# Temperature error of a calculated gas–solid boundary

## Problem

A reaction between pure solids and gases is at equilibrium at the temperature $T_0$ when the gas activities have prescribed values. The boundary temperature is calculated from a standard reaction Gibbs energy that is in error by $e$.

(a) Find the displacement of the calculated boundary to first order in the error.

(b) Find the second-order term.

(c) Bound the displacement for an error of finite size.

(d) State in what sense a small reaction enthalpy makes the boundary ill-conditioned, and treat the case of zero enthalpy.

(e) Evaluate the results for a model of the reduction of SiO₂ by H₂ at a fixed H₂O/H₂ ratio.

## Premises and conventions

**P1. Reaction.** There is one reaction, $\sum_i \nu_i \mathrm A_i=0$, with $\nu_i>0$ for products and $\nu_i<0$ for reactants. A standard reaction quantity is $\Delta X^\circ=\sum_i\nu_i X_i^\circ$, per mole of reaction as written. The standard pressure $p^\circ$ does not depend on temperature.

**P2. Phases.** Each solid is pure and has unit activity; the pressure dependence of its chemical potential is left out of the model. A gas has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln a_i$, where $a_i=p_i/p^\circ$ if the gas is ideal.

**P3. Constraint.** The gas activities are held fixed as the temperature varies. The reaction quotient

$$Q=\prod_{\text{gases}} a_i^{\nu_i}$$

is therefore a constant. The true and the calculated boundary refer to the same $Q$.

**P4. Smoothness.** On a closed interval $I$ of positive temperatures no participant changes phase, and $\Delta G^\circ(T)$ has three continuous derivatives. The true boundary temperature $T_0$ lies in the interior of $I$.

**P5. Error.** The error is the value used in the calculation minus the true value:

$$\Delta G^\circ_{\rm calc}(T)=\Delta G^\circ(T)+e(T).$$

To give the word "order" a meaning, write $e(T)=\lambda\,\eta(T)$, where $\eta$ is a fixed function with three continuous derivatives and $\lambda$ is a dimensionless amplitude. Orders are powers of $\lambda$.

**Notation.** The calculated boundary temperature is $T_c$, and its displacement is $\delta T=T_c-T_0$. A prime denotes $d/dT$. The subscript 0 marks values at $T_0$:

$$H_0=\Delta H^\circ(T_0),\quad S_0=\Delta S^\circ(T_0),\quad C_0=\Delta C_p^\circ(T_0),\quad e_0=e(T_0),\quad e_0'=e'(T_0).$$

Parts (a) to (c) take $H_0\neq0$.

## (a) The first-order displacement

### Step 1. The boundary condition

An advance $d\xi$ of the reaction changes the amounts by $dn_i=\nu_i\,d\xi$. At constant temperature and pressure the Gibbs energy then changes by $\sum_i\nu_i\mu_i\,d\xi$. Inserting the chemical potentials of P2 gives the reaction Gibbs energy

$$g(T)\equiv\sum_i\nu_i\mu_i=\Delta G^\circ(T)+RT\ln Q. \tag{1}$$

By the second law the forward reaction is favoured where $g<0$ and the reverse reaction where $g>0$. The boundary lies at $g=0$. The true and the calculated boundary therefore satisfy

$$g(T_0)=0,\qquad g(T_c)+e(T_c)=0. \tag{2}$$

### Step 2. The slope of $g$ at the boundary

At fixed standard pressure the standard quantities obey

$$\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ,\qquad \frac{d\Delta G^\circ}{dT}=-\Delta S^\circ,\qquad \frac{d\Delta S^\circ}{dT}=\frac{\Delta C_p^\circ}{T}. \tag{3}$$

Because $Q$ is constant by P3, differentiation of (1) gives

$$g'(T)=-\Delta S^\circ(T)+R\ln Q,\qquad g''(T)=-\frac{\Delta C_p^\circ(T)}{T}. \tag{4}$$

The first of equations (2) fixes the value of the logarithm:

$$R\ln Q=-\frac{\Delta G^\circ(T_0)}{T_0}=-\frac{H_0}{T_0}+S_0 .$$

When this is put into (4), the standard entropy cancels:

$$g'(T_0)=-\frac{H_0}{T_0}. \tag{5}$$

The slope is thus set by the enthalpy at the boundary. It differs from $-S_0$ by $R\ln Q$, and the two coincide when $Q=1$.

### Step 3. The displaced root

Define $F(T,\lambda)=g(T)+\lambda\eta(T)$. By (2) and (5),

$$F(T_0,0)=0,\qquad \frac{\partial F}{\partial T}(T_0,0)=-\frac{H_0}{T_0}\neq0 .$$

Together with the smoothness stated in P4 and P5, these are the conditions of the implicit function theorem. For sufficiently small $|\lambda|$ the equation $F=0$ consequently has a single root $T_c(\lambda)$ in a neighbourhood of $T_0$. This root has three continuous derivatives with respect to $\lambda$, and $T_c(0)=T_0$.

Differentiate the identity $F(T_c(\lambda),\lambda)=0$ by the chain rule, writing a dot for $d/d\lambda$:

$$(g'+\lambda\eta')\,\dot T_c+\eta=0. \tag{6}$$

At $\lambda=0$, equation (5) turns this into

$$\dot T_c(0)=-\frac{\eta(T_0)}{g'(T_0)}=\frac{T_0\,\eta(T_0)}{H_0}.$$

Taylor's theorem gives $\delta T=\lambda\dot T_c(0)+O(\lambda^2)$. With $\lambda\eta(T_0)=e_0$ the result is

$$\boxed{\;\delta T=\delta T_1+O(\lambda^2),\qquad \delta T_1=\frac{T_0\,e(T_0)}{\Delta H^\circ(T_0)}\;} \tag{7}$$

The error and the enthalpy are both taken at the boundary temperature, and both belong to the same reaction equation.

**Sign.** For an endothermic reaction, $H_0>0$, equation (5) shows that $g$ falls through zero as the temperature rises, so the products are favoured just above $T_0$. A positive error makes the products appear less stable. A higher temperature is then needed to reach the calculated zero, in agreement with $\delta T_1>0$. For an exothermic reaction the same positive error lowers the calculated boundary.

## (b) The second-order term

### Step 4. A second differentiation

Differentiating (6) once more with respect to $\lambda$ gives

$$(g''+\lambda\eta'')\,\dot T_c^{\,2}+2\eta'\,\dot T_c+(g'+\lambda\eta')\,\ddot T_c=0 .$$

The factor 2 arises because $\eta'\dot T_c$ appears twice: once from the explicit $\lambda$ in the bracket of (6), and once from the last term of (6). At $\lambda=0$ insert $g'=-H_0/T_0$ and $g''=-C_0/T_0$, and solve:

$$\ddot T_c(0)=\frac{T_0}{H_0}\left[2\eta'(T_0)\,\dot T_c(0)-\frac{C_0}{T_0}\,\dot T_c(0)^2\right].$$

The next term of the Taylor series is $\tfrac12\lambda^2\ddot T_c(0)$. With $\lambda\dot T_c(0)=\delta T_1$ and $\lambda\eta'(T_0)=e_0'$, the series becomes

$$\delta T=\delta T_1\left[1+\frac{T_0\,e_0'}{H_0}-\frac{C_0T_0\,e_0}{2H_0^2}\right]+O(\lambda^3). \tag{8}$$

The first correction in the bracket comes from the change of slope caused by the error. The second comes from the curvature of $g$. The second-order term is small beside the first-order term when

$$|T_0\,e_0'|\ll|H_0|\qquad\text{and}\qquad|C_0T_0\,e_0|\ll2H_0^2 . \tag{9}$$

Both conditions become more restrictive as $|H_0|$ decreases. A small enthalpy therefore enlarges the displacement and also narrows the range of errors that satisfy (9).

## (c) Errors of finite size

### Step 5. An integral form of $g$

Divide (1) by $T$ and differentiate. The constant $R\ln Q$ drops out, and (3) gives the Gibbs–Helmholtz relation

$$\frac{d}{dT}\left(\frac gT\right)=-\frac{\Delta S^\circ}{T}-\frac{\Delta G^\circ}{T^2}=-\frac{\Delta H^\circ}{T^2}.$$

In the variable $u=1/T$, for which $du=-dT/T^2$, this reads $d(g/T)/du=\Delta H^\circ$. Integrate from the true boundary, where $g=0$:

$$\frac{g(T)}{T}=\int_{1/T_0}^{1/T}\Delta H^\circ\,du=\bar H(T)\left(\frac1T-\frac1{T_0}\right).$$

The last equality defines $\bar H(T)$ as the mean of $\Delta H^\circ$ over reciprocal temperature between $T_0$ and $T$, with $\bar H(T_0)=H_0$. Multiplication by $T$ gives

$$g(T)=-\bar H(T)\,\frac{T-T_0}{T_0}. \tag{10}$$

Now set $T=T_c$ and use $g(T_c)=-e(T_c)$ from (2). Provided $\bar H(T_c)\ne0$,

$$\delta T=\frac{T_0\,e(T_c)}{\bar H(T_c)}. \tag{11}$$

No expansion was made, so (11) holds for every calculated root in $I$, whatever the size of the error. The first-order result (7) follows from it when $T_c$ is replaced by $T_0$ on the right.

### Step 6. Bounds and existence

Suppose that $\Delta H^\circ$ keeps one sign on $I$, with

$$0<H_{\min}\le|\Delta H^\circ(T)|\le H_{\max}.$$

A mean lies between the extremes of the function averaged, so $|\bar H|$ obeys the same bounds. Equation (11) then gives

$$\frac{T_0\,|e(T_c)|}{H_{\max}}\le|\delta T|\le\frac{T_0\,|e(T_c)|}{H_{\min}}. \tag{12}$$

The existence of a calculated root follows from (10). Let $|e(T)|\le E$ on $I$, put

$$w=\frac{T_0E}{H_{\min}}, \tag{13}$$

and suppose that $T_0-w$ and $T_0+w$ lie in $I$. At these two temperatures (10) shows that $g$ has opposite signs and a magnitude of at least $H_{\min}w/T_0=E$. Adding $e$ cannot reverse either sign. By the intermediate value theorem, $g+e$ has a zero within the distance $w$ of $T_0$.

### Step 7. Constant enthalpy

Let $\Delta H^\circ=H_0$ throughout $I$, so that $\bar H=H_0$. Let the error consist of a constant enthalpy error $\varepsilon_H$ and a constant entropy error $\varepsilon_S$:

$$e(T)=\varepsilon_H-T\varepsilon_S,\qquad e(T_c)=e_0-\varepsilon_S\,\delta T .$$

Equation (11) becomes the linear equation $H_0\,\delta T=T_0e_0-T_0\varepsilon_S\,\delta T$. If the denominator below is not zero and the root lies in $I$, its solution is

$$\delta T=\frac{T_0\,e_0}{H_0+T_0\,\varepsilon_S}. \tag{14}$$

For $\varepsilon_S=0$ this is (7) with no remainder. For $\varepsilon_H=T_0\varepsilon_S$ the two errors cancel at the boundary, and the root does not move.

## (d) Conditioning

### Step 8. The condition number

The absolute condition number is the first-order change of the result per unit change of the datum. From (7),

$$\kappa=\frac{T_0}{|H_0|},\qquad |\delta T_1|=\kappa\,|e_0|,\qquad \frac{\delta T_1}{T_0}=\frac{e_0}{H_0}. \tag{15}$$

At a given $T_0$, the condition number grows without bound as $H_0\to0$. The lower bound in (12) carries this conclusion over to finite errors: if $|\Delta H^\circ|$ is at most $H_{\max}$ throughout $I$, no calculated root in $I$ can be closer to $T_0$ than $T_0|e(T_c)|/H_{\max}$.

This sensitivity is intrinsic. The derivation used the defining equations (2) and made no reference to a method of solving them. Multiplying $g+e$ by a function that has no zero leaves its roots where they are. For instance, division by $RT$ gives the form $\ln Q=\ln K_{\rm calc}$, with $\ln K_{\rm calc}=-\Delta G^\circ_{\rm calc}/RT$, and this form has the same displaced root.

### Step 9. What "small" means

Multiply the reaction equation by a number $n\neq0$. Then $\Delta G^\circ$, $\ln Q$, $H_0$ and $e$ are all multiplied by $n$, while $T_0$ and the ratio $e_0/H_0$ stay the same. The choice $n=-1$ shows that the direction in which the reaction is written has no effect on $\delta T$.

The numerical value of $H_0$ can thus be changed at will without changing the displacement. The enthalpy has to be compared with the error of the same reaction equation. By (15), a tolerance $\tau$ on the boundary temperature is met to first order when

$$\frac{|e_0|}{|H_0|}\le\frac{\tau}{T_0}. \tag{16}$$

A boundary is ill-conditioned for that tolerance when $|H_0|$ is small compared with $|e_0|\,T_0/\tau$.

### Step 10. The boundary read at fixed temperature

Let $Q^*(T)$ be the quotient that gives equilibrium at a prescribed temperature. By (1), $\ln Q^*=-\Delta G^\circ/RT$. This expression and the Gibbs–Helmholtz relation of Step 5 give

$$\ln Q^*_{\rm calc}-\ln Q^*=-\frac{e}{RT},\qquad \frac{d\ln Q^*}{dT}=\frac{\Delta H^\circ}{RT^2}. \tag{17}$$

The error in $\ln Q^*$ contains no enthalpy. To restore the prescribed $Q$, the temperature must move far enough along the boundary curve to cancel this error. To first order,

$$\frac{H_0}{RT_0^2}\,\delta T_1-\frac{e_0}{RT_0}=0,$$

which is (7) again. A small enthalpy makes the curve of $\ln Q^*$ against $T$ flat, so that a given offset in $\ln Q^*$ corresponds to a large offset in $T$. The ill-conditioning belongs to the determination of the temperature at fixed activities. It does not carry over to the determination of $\ln Q^*$ at fixed temperature.

### Step 11. Zero enthalpy at the boundary

If $H_0=0$, the slope (5) vanishes and the implicit function theorem does not apply. Suppose $C_0\neq0$, and let the error be a small constant $e$. Taylor's theorem with (4) gives

$$g(T_0+\delta T)=-\frac{C_0}{2T_0}\,\delta T^2+O(\delta T^3).$$

The function $g$ now touches zero at an extremum. The condition $g+e=0$ gives, to leading order,

$$\delta T=\pm\sqrt{\frac{2T_0\,e}{C_0}}. \tag{18}$$

If $e/C_0>0$, the calculation yields two boundary temperatures, and $|\delta T/e|$ diverges as $|e|^{-1/2}$ when $e\to0$. If $e/C_0<0$, then $g$ and $e$ have the same sign on both sides of $T_0$, and the calculation yields no boundary near $T_0$. An arbitrarily small error thus changes the number of roots.

If $\Delta H^\circ$ vanishes on the whole of $I$, equation (10) gives $g=0$ throughout the interval. The activities then single out no boundary temperature.

## (e) Numerical illustration: reduction of SiO₂ by H₂

### The model

The model contains two pure solids, two ideal gases and the single reaction

$$\mathrm{SiO_2(s)+2\,H_2(g)\rightleftharpoons Si(s)+2\,H_2O(g)}.$$

With $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$, the quotient is $Q=r^2$. The standard pressure and the total pressure cancel, so fixing $r$ fixes $Q$, which is what the derivation needs from P3. The given ratio is $r$ = 10⁻⁷.

The following parameters are assumed round values. All results below belong to this model and are not data for real silica.

| Assumed parameter | Value |
|---|---|
| Interval $I$ | 1000 K to 1400 K |
| Reference temperature $T_r$ | 1200 K |
| Reaction enthalpy $H_r$ at $T_r$ | 400 kJ/mol |
| Standard reaction entropy $S_r$ at $T_r$ | 60 J/(mol K) |
| Constant reaction heat capacity $C$ | −20 J/(mol K) |
| Size of the error, $\varepsilon$ | 4 kJ/mol |

Integration of $d\Delta H^\circ/dT=C$ and $d\Delta S^\circ/dT=C/T$ gives

$$\Delta H^\circ=H_r+C\,(T-T_r),\qquad \Delta S^\circ=S_r+C\ln\frac{T}{T_r},$$

and (1) becomes

$$g(T)=H_r+C\,(T-T_r)-T\left[S_r+C\ln\frac{T}{T_r}\right]+2RT\ln r. \tag{19}$$

On $I$ the entropy $\Delta S^\circ$ is positive and $\ln r$ is negative. By (4), $g$ therefore decreases monotonically and has at most one zero there.

### The true boundary

Numerical solution of $g=0$ gives $T_0$ = 1219.4 K. The oxide is stable below this temperature, and its reduction is favoured above it. At the boundary, $H_0$ = 399.6 kJ/mol and $S_0$ = 59.7 J/(mol K).

The slope from (4) is $-S_0+2R\ln r$ = -327.7 J/(mol K). The slope from (5) is $-H_0/T_0$ = -327.7 J/(mol K), in agreement. The condition number (15) is 3.05 K per kJ/mol.

### The displaced boundary

The table compares (7) and (8) with the numerical root of $g+e=0$ for three errors of the same magnitude at $T_0$. The first two are enthalpy errors, and the third is an entropy error.

| Error $e(T)$ | First order, (7), in K | Through second order, (8), in K | $\delta T$ from the root, in K |
|---|---|---|---|
| $+\varepsilon$ | 12.206 | 12.210 | 12.210 |
| $-\varepsilon$ | -12.206 | -12.202 | -12.202 |
| $\varepsilon T/T_0$ | 12.206 | 12.332 | 12.333 |

In the first row $e_0'=0$, and the curvature correction in the bracket of (8) is 3.1 × 10⁻⁴. In the third row the slope correction $T_0e_0'/H_0=\varepsilon/H_0$ = 0.010 is added to it. Conditions (9) are satisfied in all three rows.

On $I$ the enthalpy lies between $H_{\min}$ = 396 kJ/mol and $H_{\max}$ = 404 kJ/mol. For $e=+\varepsilon$, the bounds (12) place the displacement between 12.07 K and 12.32 K, and the root lies within them. Between $T_0$ and $T_c$ = 1231.6 K the calculation predicts a stable oxide, although the true $g$ of the model favours reduction.

Read at the fixed temperature $T_0$, the same error multiplies the equilibrium H₂O/H₂ ratio by $\exp(-\varepsilon/2RT_0)$ = 0.821. This follows from (17) with $Q=r^2$.

### The role of the enthalpy

For a given tolerance $\tau$ = 5 K, equation (13) guarantees a calculated boundary within $\tau$ of $T_0$ if the error on $I$ does not exceed $H_{\min}\tau/T_0$ = 1.62 kJ/mol.

Finally, keep $T_0$ and the error $e=+\varepsilon$, but replace the enthalpy by an assumed constant value of 40 kJ/mol, with the entropy adjusted so that $g(T_0)=0$ still holds. Equation (14) with $\varepsilon_S=0$ then gives a displacement of 122 K, compared with 12.2 K before. An enthalpy about one tenth as large turns the same error in the Gibbs energy into a temperature error about ten times as large.

The plot below shows $g$ and $g+\varepsilon$ against temperature at $r$ = 10⁻⁷ and $\varepsilon$ = 4 kJ/mol, for the model (19) and for the small constant enthalpy of 40 kJ/mol. Both true curves cross zero at $T_0$ = 1219.4 K, each with the slope $-H_0/T_0$ set by its own enthalpy. The same upward shift $\varepsilon$ moves the zero of the steep curve only to 1231.6 K, but that of the flat curve to 1341.4 K.

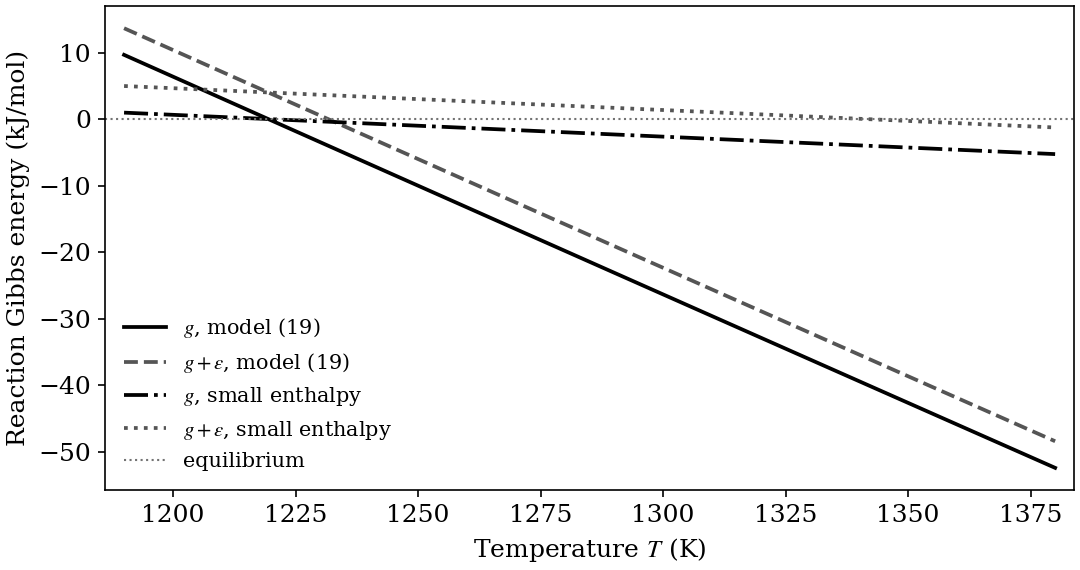

